# A wrong sign in the vacancy balance: nickel in germanium

The attempt below is **wrong**: it gives vacancies the sign that belongs to self-interstitials in kick-out.

## Premises

Interstitial metal becomes substitutional by filling a vacancy, $M_i+V\rightleftharpoons M_s$. The concentrations are $C_i$, $C_V$ and $C_s$, and "eq" marks their equilibrium values in the metal-saturated crystal. The crystal occupies $x>0$ and starts metal-free, with $C_V=C_V^{eq}$. For $t>0$ we assume:

- dilute, neutral species in local equilibrium, with $C_i$ held at its solubility everywhere;
- immobile $M_s$ and a constant vacancy diffusivity $D_V$;
- no other bulk source or sink of vacancies, and $C_V=C_V^{eq}$ at the surface.

Mass action fixes $C_s/(C_iC_V)$, so

$$u\equiv\frac{C_s}{C_s^{eq}}=\frac{C_V}{C_V^{eq}}.\tag{1}$$

## The wrong attempt

Kick-out, $M_i\rightleftharpoons M_s+I$, has the self-interstitial balance

$$\partial_tC_I=D_I\,\partial_x^2C_I+\partial_tC_s.\tag{2}$$

Replacing $I$ by $V$ gives

$$\partial_tC_V=D_V\,\partial_x^2C_V+\partial_tC_s.\qquad\text{(wrong)}\tag{3}$$

Inserting (1) yields $\partial_tu=D_{\rm wrong}\,\partial_x^2u$, with

$$D_{\rm wrong}=\frac{D_VC_V^{eq}}{C_V^{eq}-C_s^{eq}}.\qquad\text{(wrong)}$$

## The symptom

For $C_s^{eq}>C_V^{eq}$ this diffusivity is negative. A ripple $\cos kx$ in $u$ evolves as $\exp(-Dk^2t)$ under a diffusivity $D$, so a crystal disturbed from equilibrium would move further away from it.

Moreover, far from the surface (3) keeps $C_V-C_s$ at its initial value $C_V^{eq}$. With (1), the bulk then has $u=C_V^{eq}/(C_V^{eq}-C_s^{eq})$: a negative concentration.

## The faulty line

Equation (3) is at fault. Each new substitutional atom *creates* a self-interstitial in kick-out, but *consumes* a vacancy in the dissociative exchange. The reaction therefore conserves $C_V+C_s$.

## The mended derivation

The vacancy balance is

$$\partial_tC_V=D_V\,\partial_x^2C_V-\partial_tC_s.\tag{4}$$

Inserting (1) gives $(C_s^{eq}+C_V^{eq})\,\partial_tu=D_VC_V^{eq}\,\partial_x^2u$, a linear diffusion equation with the positive constant

$$\boxed{D_{\rm eff}=\frac{D_VC_V^{eq}}{C_s^{eq}+C_V^{eq}}}$$

The vacancies initially present react at fixed $C_V+C_s=C_V^{eq}$, which sets the bulk level $u_0=C_V^{eq}/(C_s^{eq}+C_V^{eq})$. With $u=1$ at the surface,

$$u=u_0+(1-u_0)\,\operatorname{erfc}\frac{x}{L},\qquad L=2\sqrt{D_{\rm eff}t}.$$

In kick-out, mass action instead gives $C_I=C_I^{eq}C_s^{eq}/C_s$, and (2) becomes

$$\left(1+\frac{C_I^{eq}C_s^{eq}}{C_s^2}\right)\partial_tC_s=\partial_x\!\left(\frac{D_IC_I^{eq}C_s^{eq}}{C_s^2}\,\partial_xC_s\right).$$

This equation is nonlinear, so the error-function solution does not carry over.

## Size of the error

We model nickel in germanium at 750 °C with the assumed values $C_s^{eq}$ = 10¹⁵ cm⁻³, $C_V^{eq}$ = 10¹⁴ cm⁻³ and $D_V$ = 10⁻⁵ cm²/s. The results belong to this model. Take an anneal of 600 s and a ripple of wavelength $2\pi/k$ = 1 mm.

| Quantity | Wrong, from (3) | Mended, from (4) |
|---|---|---|
| Diffusivity (cm²/s) | −1.11 × 10⁻⁶ | 9.09 × 10⁻⁷ |
| Bulk $C_s$ (cm⁻³) | −1.11 × 10¹⁴ | 9.09 × 10¹³ |
| Ripple amplitude, final/initial | 13.9 | 0.116 |

The ratio of the diffusivities is

$$\frac{D_{\rm wrong}}{D_{\rm eff}}=-\frac{C_s^{eq}+C_V^{eq}}{C_s^{eq}-C_V^{eq}},$$

here −1.22. Discarding the minus sign does not repair the result: the diffusivity is then 22 % too large, and the depth $L$ comes out as 516 µm instead of 467 µm.

How does the error depend on the assumed solubility $C_s^{eq}$? The plot shows $D_{\rm eff}$, $D_{\rm wrong}$ and $|D_{\rm wrong}|$ for $C_s^{eq}>C_V^{eq}$, with $C_V^{eq}$ = 10¹⁴ cm⁻³ and $D_V$ = 10⁻⁵ cm²/s held fixed. The wrong diffusivity is negative throughout, and its magnitude always exceeds $D_{\rm eff}$: the gap closes for $C_s^{eq}\gg C_V^{eq}$ but widens rapidly as $C_s^{eq}$ falls toward $C_V^{eq}$.

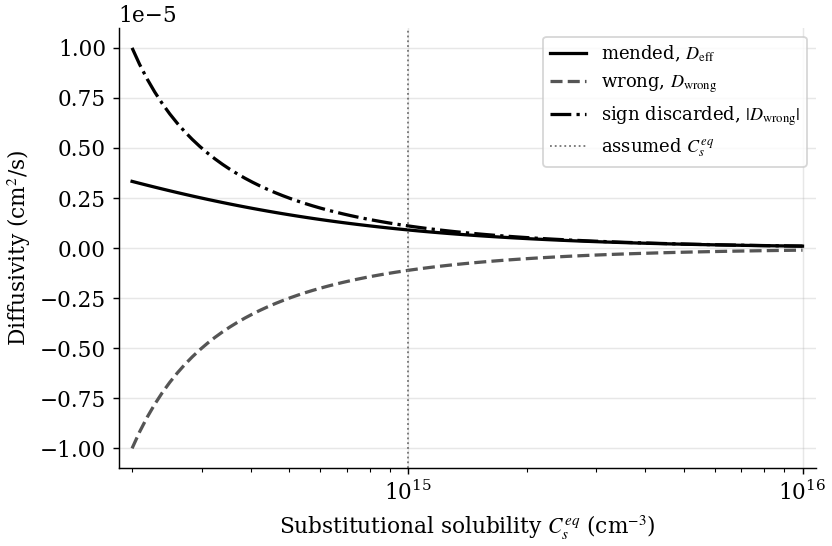

